# Why does steam hinder the removal of a metal oxide by HCl, and by how much?

**Question.** I have a zinc oxide residue in a silicon oxidation furnace at 900 °C and a total pressure of 100 kPa. I can feed 3 percent HCl either in dry oxygen or in a mixture that contains 90 percent steam and 7 percent oxygen. The zinc should leave as chloride vapour through

$$\mathrm{ZnO(s)+2\,HCl\rightleftharpoons ZnCl_2(g)+H_2O}.$$

Mass action puts the water pressure in the denominator of the chloride pressure, so for a feed without water I seem to get infinity. What sets the dry value? How does each case scale with the HCl fraction, and what do I lose by using steam?

---

**Answer.** The dry feed makes its own water by oxidising part of the HCl, and the amount of that water is proportional to the HCl fraction. With excess steam the water pressure is fixed by the feed instead. The eight problems below turn this difference into a linear law and a quadratic law, find the conditions for each, and end with your furnace.

## Premises and notation

- The gas is ideal, at fixed temperature $T$ and total pressure $P$. The standard pressure is $p^\circ$ = 100 kPa.
- One mole of feed contains $h$ moles of HCl, $w$ moles of steam and $y>0$ moles of oxygen. Any remainder is inert gas, which takes up the difference when $h$ or $w$ is varied.
- The oxide MO of a divalent metal is a pure solid of unit activity. The metal leaves as $\mathrm{MCl_2}$ molecules, and no condensed chloride or other metal compound forms. Uptake of gas by the silicon is left out.
- The reacting gases are HCl, $\mathrm{O_2}$, $\mathrm{Cl_2}$, $\mathrm{H_2O}$ and $\mathrm{MCl_2}$.
- The mixture is *dilute*: the oxygen consumed is small compared with $y$.

Two reactions connect these species. The first is the chlorination of the oxide, with its equilibrium constant $K$:

$$\mathrm{MO(s)+2\,HCl\rightleftharpoons MCl_2(g)+H_2O},\qquad K=\frac{p_{\mathrm{MCl_2}}\,p_{\mathrm{H_2O}}}{p_{\mathrm{HCl}}^2}.\tag{1}$$

The second is the Deacon reaction, $\mathrm{2\,HCl+\tfrac12O_2\rightleftharpoons Cl_2+H_2O}$, which is taken to be at equilibrium throughout. With its constant $K_D$ defined for this stoichiometry,

$$\frac{p_{\mathrm{Cl_2}}\,p_{\mathrm{H_2O}}}{p_{\mathrm{HCl}}^2}=K_D\sqrt{\frac{p_{\mathrm{O_2}}}{p^\circ}}\equiv D.\tag{2}$$

Reaction (1) conserves the number of gas molecules, and the Deacon reaction lowers it by the number of oxygen molecules consumed. In a dilute mixture the total therefore stays at one mole, each partial pressure is $P$ times the amount of that gas, and $D=K_D\sqrt{yP/p^\circ}$ is set by the feed.

Problems 2 to 4 treat *undisturbed* gas, meaning that too little oxide reacts to change the amounts of HCl and water. Problem 5 drops that premise.

## Problem 1. The threshold pressure

*For a gas of given composition, find the chloride pressure below which the oxide is consumed, and relate it to the chlorine pressure.*

**Solution.** The reaction Gibbs energy of (1) is $RT$ times the logarithm of the reaction quotient divided by $K$, where $R$ is the gas constant. It can be written as

$$\Delta_rG=RT\ln\frac{p_{\mathrm{MCl_2}}}{p_{\rm eq}},\qquad p_{\rm eq}=K\,\frac{p_{\mathrm{HCl}}^2}{p_{\mathrm{H_2O}}}.\tag{3}$$

The oxide is consumed while $p_{\mathrm{MCl_2}}<p_{\rm eq}$, since $\Delta_rG$ is then negative. Eliminating $p_{\mathrm{HCl}}^2/p_{\mathrm{H_2O}}$ with (2) gives

$$p_{\rm eq}=\frac KD\,p_{\mathrm{Cl_2}}.$$

At fixed oxygen pressure, anything that lowers the chlorine pressure lowers the threshold by the same factor.

## Problem 2. The water in a dry feed

*Let $w=0$, and let the Deacon conversion $a$ be the fraction of the fed HCl that becomes $\mathrm{Cl_2}$. Find $a$.*

**Solution.** Converting $ah$ moles of HCl uses $ah/4$ moles of oxygen and makes $ah/2$ moles each of chlorine and water. The dilute premise reads $ah/4\ll y$, and the pressures are

$$p_{\mathrm{HCl}}=(1-a)hP,\qquad p_{\mathrm{Cl_2}}=p_{\mathrm{H_2O}}=\tfrac12ahP.$$

On substitution in (2) the factor $(hP)^2$ cancels:

$$\frac{a^2}{4(1-a)^2}=D,\qquad\text{so}\qquad a=\frac{2\sqrt D}{1+2\sqrt D}.\tag{4}$$

The conversion depends on temperature and oxygen pressure but is independent of $h$. The water pressure is therefore proportional to $h$, and it is nonzero whenever HCl is fed. This removes your infinity.

## Problem 3. The dry law

*Find the threshold pressure in undisturbed dry feed.*

**Solution.** Insert the pressures of Problem 2 in (3):

$$p_{\rm dry}=K\,\frac{(1-a)^2h^2P^2}{ahP/2}.$$

Cancelling one power of $hP$ and then using (4) gives

$$\boxed{p_{\rm dry}=\frac{2K(1-a)^2}{a}\,hP}=\frac{KhP}{\sqrt D+2D}.\tag{5}$$

The threshold is **linear in $h$**. The squared HCl pressure supplies two powers of $h$, and the water made from the HCl takes one away.

## Problem 4. The steam law and the penalty

*Repeat the calculation with steam in the feed. Take the limit of excess steam and compare it with (5).*

**Solution.** The amount of water is now $w+ah/2$, while HCl and chlorine keep the forms $(1-a)h$ and $ah/2$. Equation (2) becomes

$$\frac{(ah/2)(w+ah/2)}{(1-a)^2h^2}=D,$$

which rearranges to

$$a=\frac{2Dh(1-a)^2}{w+ah/2}\le\frac{2Dh}{w}.\tag{6}$$

Steam thus suppresses the conversion. The threshold (3) is

$$p_{\rm eq}=\frac{K(1-a)^2h^2P}{w+ah/2}.$$

Define excess steam by $h\ll w$ and $2Dh\ll w$. Then (6) gives $a\ll1$, and also $ah/2\ll w$, so that $p_{\mathrm{H_2O}}=wP$ and

$$\boxed{p_{\rm steam}=\frac{K(hP)^2}{p_{\mathrm{H_2O}}}}=\frac{Kh^2P}{w}.\tag{7}$$

This is **quadratic in $h$**, because the denominator no longer follows the HCl fraction.

Define the steam penalty as the dry value divided by the steam value at the same $h$, $P$ and $T$. For the thresholds it is

$$\Pi_0=\frac{p_{\rm dry}}{p_{\rm steam}}=(1-a)^2\,\frac{w}{ah/2}=\frac{w}{h\,(\sqrt D+2D)},\tag{8}$$

where $a$ and $D$ belong to the dry feed and $w$ to the steam feed. The factor $w/(ah/2)$ is the ratio of the water contents of the two gases. The factor $(1-a)^2$ accounts for the HCl that the dry feed loses to chlorine.

The constant $K$ has cancelled, so $\Pi_0$ is the same for every oxide that obeys (1), and it grows as $1/h$ when the HCl is diluted. By (3), at a given chloride pressure steam raises $\Delta_rG$ by $RT\ln\Pi_0$.

## Problem 5. Gas saturated with chloride

*Equations (5) and (7) grow without limit with $K$, yet $h$ moles of HCl can make at most $h/2$ moles of chloride. Find the chloride content when the feed comes to equilibrium with an excess of oxide.*

**Solution.** Let one mole of feed produce $x$ moles of $\mathrm{MCl_2}$ and $\xi$ moles of $\mathrm{Cl_2}$, and put $s=x+\xi$. Each reaction uses two HCl molecules and makes one water molecule. The gas then holds $h-2s$ moles of HCl and $w+s$ moles of water, and the two equilibrium conditions are

$$x\,(w+s)=K(h-2s)^2,\qquad \xi\,(w+s)=D(h-2s)^2.$$

Their ratio is $x/\xi=K/D$. Their sum, with $L=K+D$, is

$$s\,(w+s)=L\,(h-2s)^2,\qquad x=\frac KL\,s.\tag{9}$$

On the interval $0\le s\le h/2$ the left side of the first equation rises from zero and the right side falls to zero, so there is one root in it. Expanded, the equation reads

$$(4L-1)s^2-(w+4Lh)s+Lh^2=0,$$

with discriminant $w^2+8Lhw+4Lh^2$. The root

$$s=\frac{2Lh^2}{w+4Lh+\sqrt{w^2+8Lhw+4Lh^2}}$$

is positive, and it lies below $h/2$ because its denominator exceeds $4Lh$. It is therefore the physical one, and the saturated chloride pressure is

$$\boxed{p_{\rm sat}=xP=\frac{2Kh^2P}{w+4Lh+\sqrt{w^2+8Lhw+4Lh^2}}}.\tag{10}$$

A feed that enters free of chloride takes up metal until it reaches this pressure. Removing one mole of oxide therefore takes at least $1/x$ moles of feed.

## Problem 6. When the two laws describe saturated gas

*Recover (5) and (7) from (10), with their conditions. Find the penalty for very large $K$.*

**Solution.** For $w=0$ the square root in (10) is $2h\sqrt L$, and

$$p_{\rm sat}=\frac{KhP}{\sqrt L+2L}.\tag{11}$$

This is (5) with $D$ replaced by $K+D$. The dry pressure is linear in $h$ for every $K$. It lies below (5) and approaches it when $K\ll D$, which by $x/\xi=K/D$ means that the Deacon reaction makes nearly all the water.

For $w>0$ introduce the total HCl conversion $b$ and the fraction $f$ of the water that is made by reaction:

$$b=\frac{2s}{h},\qquad f=\frac{s}{w+s}.$$

Since $h-2s=h(1-b)$ and $w+s=w/(1-f)$, the equilibrium condition for $x$ gives

$$p_{\rm sat}=\frac{Kh^2P}{w}\,(1-b)^2(1-f).\tag{12}$$

Thus (7) is an upper bound as well. Equation (9) implies $s\le Lh^2/w$, hence $b\le2Lh/w$, and the definition of $f$ gives $f\le bh/(2w)$. The quadratic law therefore describes saturated gas when

$$h\ll w\qquad\text{and}\qquad 2(K+D)h\ll w.\tag{13}$$

The conversion that has to be small includes the HCl taken by the oxide.

For $K\to\infty$ at fixed feed, $K/L\to1$ and the denominator of (10) is dominated by $4Lh$. Then $p_{\rm sat}\to hP/2$ for any $w$, and all the chlorine leaves as metal chloride. The saturated penalty

$$\Pi=\frac{p_{\rm sat}(\text{dry feed})}{p_{\rm sat}(\text{steam feed})}$$

therefore equals $\Pi_0$ for small $K$ and excess steam, and tends to 1 for large $K$.

## Problem 7. Between the two laws

*At fixed $D$, find the order $\nu=\partial\ln p_{\rm sat}/\partial\ln h$ for any $w$. Find also the steam fraction that halves the dry pressure.*

**Solution.** The pressure $p_{\rm sat}$ is a constant multiple of $s$, so $\nu=\partial\ln s/\partial\ln h$. Take the logarithm of the first equation in (9) and differentiate with respect to $\ln h$:

$$\nu\,(1+f)=\frac{2\,(1-b\nu)}{1-b}.$$

Solving for $\nu$ gives

$$\nu=\frac{2}{2-(1-b)(1-f)}.\tag{14}$$

Both $b$ and $f$ lie between 0 and 1, so $1\le\nu\le2$. A dry feed has $f=1$ and $\nu=1$. Excess steam with small conversion has $b,f\to0$ and $\nu\to2$. Complete conversion, $b\to1$, restores $\nu=1$ even in steam.

For the second part put $r=\sqrt L$. The dry root of (9) is $s_0=hr/(1+2r)$. At $s=s_0/2$ the remaining HCl is $h(1+r)/(1+2r)$, and (9) solved for $w$ gives

$$w_{1/2}=\frac{L(h-2s)^2}{s}-s=\frac{hr\,[\,4(1+r)^2-1\,]}{2(1+2r)}.$$

The bracket factorises as $(1+2r)(3+2r)$, so

$$w_{1/2}=h\left(L+\tfrac32\sqrt L\right),\tag{15}$$

provided that the feed has room for this much steam, $w_{1/2}\le1-h-y$. The amount of water that can be tolerated is proportional to the HCl fraction and rises with $K$.

## Problem 8. Zinc oxide in HCl and steam

*Take M = Zn at 900 °C, with $P$ = 100 kPa and $h$ = 0.03. The dry feed has $y$ = 0.97, and the steam feed has $w$ = 0.9 and $y$ = 0.07. Use the assumed model values $K$ = 10 and $K_D$ = 0.1, so that the results belong to this model and are not measured properties of zinc oxide. Find (a) the penalty in undisturbed gas, (b) the penalty in saturated gas, and (c) their dependence on the assumed $K$.*

**Solution (a).** The dry feed has $D$ = 0.0985, and (4) gives $a$ = 0.386. Its water pressure is 0.578 kPa, against 90 kPa in the steam feed.

The steam feed has $D$ = 0.0265, and (6) limits its Deacon conversion to 0.00176. Equation (7) then gives its threshold to within one percent. The two laws yield

- $p_{\rm dry}$ = 58.7 kPa,
- $p_{\rm steam}$ = 1 kPa,
- $\Pi_0$ = 58.7.

For a residue too small to disturb the gas, steam makes the chlorination less favourable by $RT\ln\Pi_0$ = 39.7 kJ/mol at equal chloride pressure.

**Solution (b).** The chlorine supply caps the chloride pressure at $hP/2$ = 1.50 kPa. The dry threshold lies above this cap, so the gas changes composition before it can saturate. The conditions of Problem 6 confirm that (10) is needed for both feeds: $K/D$ = 102 in the dry feed, and $2Lh/w$ = 0.668 in the steam feed.

Equation (10) gives 1.28 kPa for the dry feed and 0.469 kPa for the steam feed, so $\Pi$ = 2.74. Solving (1) and (2) numerically, with the loss of oxygen and the change in total amount retained, alters each pressure by less than one part in a thousand. Each mole of zinc oxide needs at least 77.9 moles of dry feed or 213 moles of steam feed.

In the steam feed $b$ = 0.313 and $f$ = 0.00520, so (14) gives the order $\nu$ = 1.52. Replacing half of the HCl by inert gas divides the dry pressure by 2 and the steam pressure by 3.00, which raises the penalty to 4.11.

The gap between the dry and steam curves keeps widening as more HCl is replaced by inert gas, as the logarithmic plot of the threshold and saturated pressures against $h$ shows for $K$ = 10, with the oxygen fraction of each feed and $w$ = 0.9 held fixed. Both dry curves have slope 1, the saturated one lying below the threshold by a constant factor of 45.8. The saturated steam curve follows the quadratic law (7) at small $h$ and bends below it as the oxide takes up a growing share of the HCl, so that its slope falls from 2 to 1.52 at $h$ = 0.03.

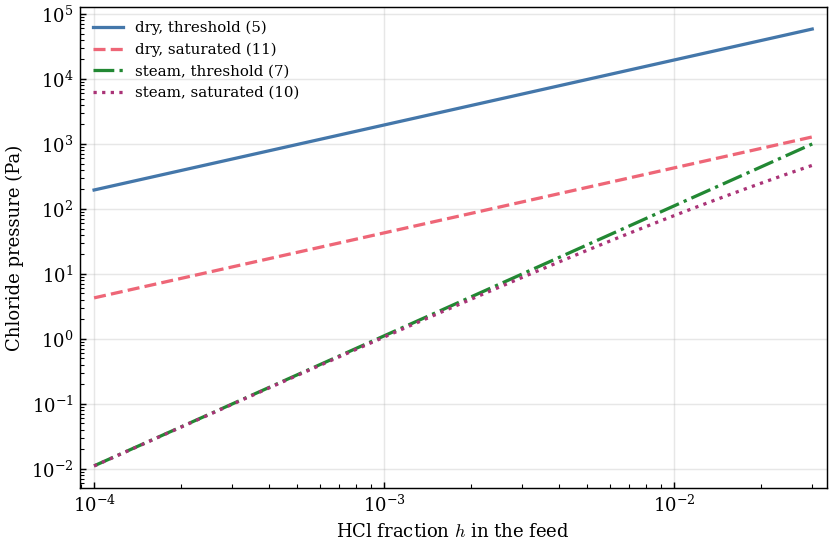

**Solution (c).** The threshold penalty $\Pi_0$ is independent of $K$. The table gives the saturated pressures for the value used above and three further assumed values of $K$, together with their ratios to the limiting laws.

| $K$ | Dry $p_{\rm sat}$ (Pa) | Ratio to (5) | Steam $p_{\rm sat}$ (Pa) | Ratio to (7) | $\Pi$ |
|---|---|---|---|---|---|
| 0.001 | 5.83 | 0.993 | 0.0996 | 0.996 | 58.5 |
| 0.1 | 356 | 0.606 | 9.83 | 0.983 | 36.2 |
| 10 | 1280 | 0.0219 | 469 | 0.469 | 2.74 |
| 1000 | 1480 | 2.51 × 10⁻⁴ | 1330 | 0.0133 | 1.11 |

In the first row both limiting laws hold to within one percent. In the last row both feeds carry more than four fifths of the maximum $hP/2$, and little of the penalty remains. With the oxygen fraction held at that of the steam feed, (15) shows that the dry pressure is halved at a steam fraction of 0.00828 for $K$ = 0.001, and at 0.443 for $K$ = 10.

For the model zinc oxide residue with $K$ = 10, changing from dry oxygen to steam at 3 percent HCl lowers the threshold chloride pressure by a factor of **58.7** and lowers the amount of zinc that a mole of feed can carry away by a factor of **2.74**.